APPENDIX. The transmission coefficient in the Arrhenius–Eyring conversion

Conventions

For an ideal-gas elementary step of molecularity m, with the rate constant k in concentration units, the Arrhenius parameters at temperature T are defined by

Eₐ = RT² d ln k/dT,  A = k exp(Eₐ/RT).

The Eyring equation with transmission coefficient κ is

k = κ (k_B T/h) (c°)^(1−m) exp(ΔS‡/R) exp(−ΔH‡/RT),

where ΔS‡ refers to the fixed standard concentration c°.

Where the assumption enters

At fixed c°, the van 't Hoff equation gives the two exponentials together the logarithmic derivative ΔU‡/RT². Since m gas molecules form one activated complex, ΔU‡ = ΔH‡ + (m − 1)RT. The prefactor T adds RT to Eₐ. With θ = d ln κ/d ln T,

Eₐ = ΔH‡ + mRT + θRT,
A = κ e^θ · e^m (k_B T/h) (c°)^(1−m) exp(ΔS‡/R).

The usual conversion follows from the assumption κ = 1, which also makes θ = 0. A constant κ other than 1 would leave Eₐ unchanged and multiply A by κ.

The first correction

Let the reaction coordinate be separable and cross a parabolic barrier of imaginary wavenumber iν̃, and define u = hcν̃/(k_B T). At energy x k_B T relative to the barrier top, the transmission probability is 1/[1 + exp(−2πx/u)]. Classically it is a unit step at x = 0, whose Boltzmann average, ∫₀^∞ e^(−x) dx, is 1. The quantum average, for a parabola extended without limit and 0 < u < 2π, is

κ = ∫ e^(−x)/[1 + exp(−2πx/u)] dx = (u/2)/sin(u/2),

with x running from −∞ to ∞. Because u is proportional to 1/T,

θ = −d ln κ/d ln u = (u/2) cot(u/2) − 1.

Expansion to order u² gives

κ ≈ 1 + u²/24,  θ ≈ −u²/12,  ln(κe^θ) ≈ −u²/24.

The first corrections to the usual conversion are therefore

δEₐ = −RTu²/12,  δ ln A = −u²/24.

Tunnelling raises k but lowers both Eₐ and A. At fixed ν̃, δEₐ varies as −1/T.

Size for 2 HI → H₂ + I₂ at 700 K

The reaction is treated as one bimolecular step, m = 2, with −½ d[HI]/dt = k[HI]². The barrier wavenumber is an assumed model parameter, ν̃ = 1000 cm⁻¹, so u = 2.06.

Uncorrected term 2RT: 11.6 kJ/mol
First correction δEₐ: −2.05 kJ/mol
δEₐ from the full θ: −2.21 kJ/mol
First correction δ ln A: −0.176
δ ln A from the full κe^θ: −0.197

The first correction cancels 17.6 % of the 2RT term. The full parabolic result lowers Eₐ further.

The barrier wavenumber ν̃ is varied in the plot of δEₐ at fixed T = 700 K, with the first correction shown against the result from the full θ. The two nearly coincide at small ν̃, but the full result falls increasingly below the first correction as ν̃ grows. The vertical line marks the assumed ν̃ = 1000 cm⁻¹, where the gap is still small.

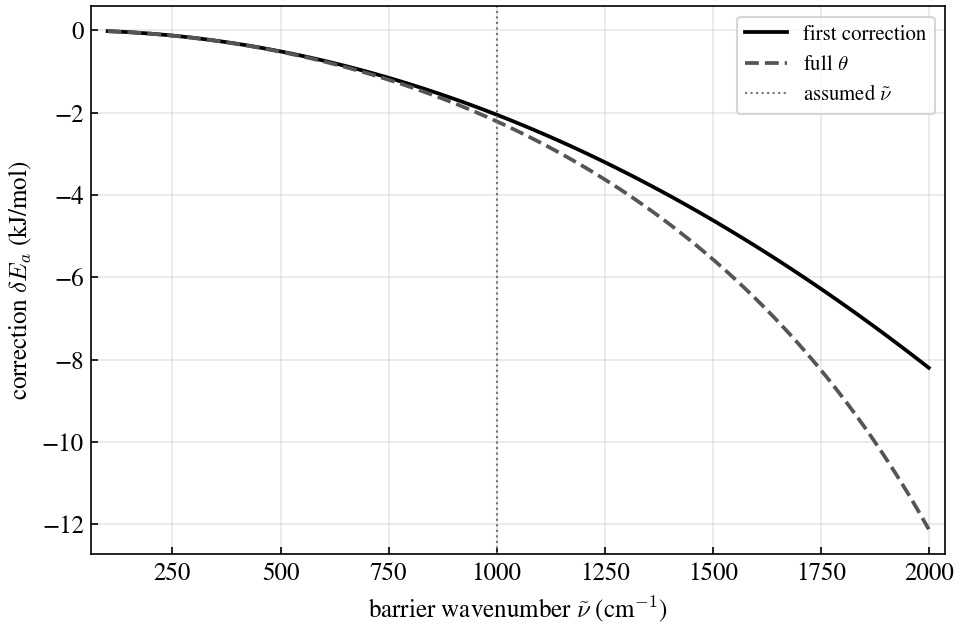

When ΔH‡ and ΔS‡ are extracted from given Eₐ and A, the signs reverse. To order u²,

ΔH‡ = Eₐ − 2RT + RTu²/12,
ΔS‡ = R ln[A h c°/(e² k_B T)] + Ru²/24.

In this model, setting κ = 1 thus makes the extracted ΔH‡ too low by 2.05 kJ/mol and ΔS‡ too low by 1.46 J/(mol K), both to first order.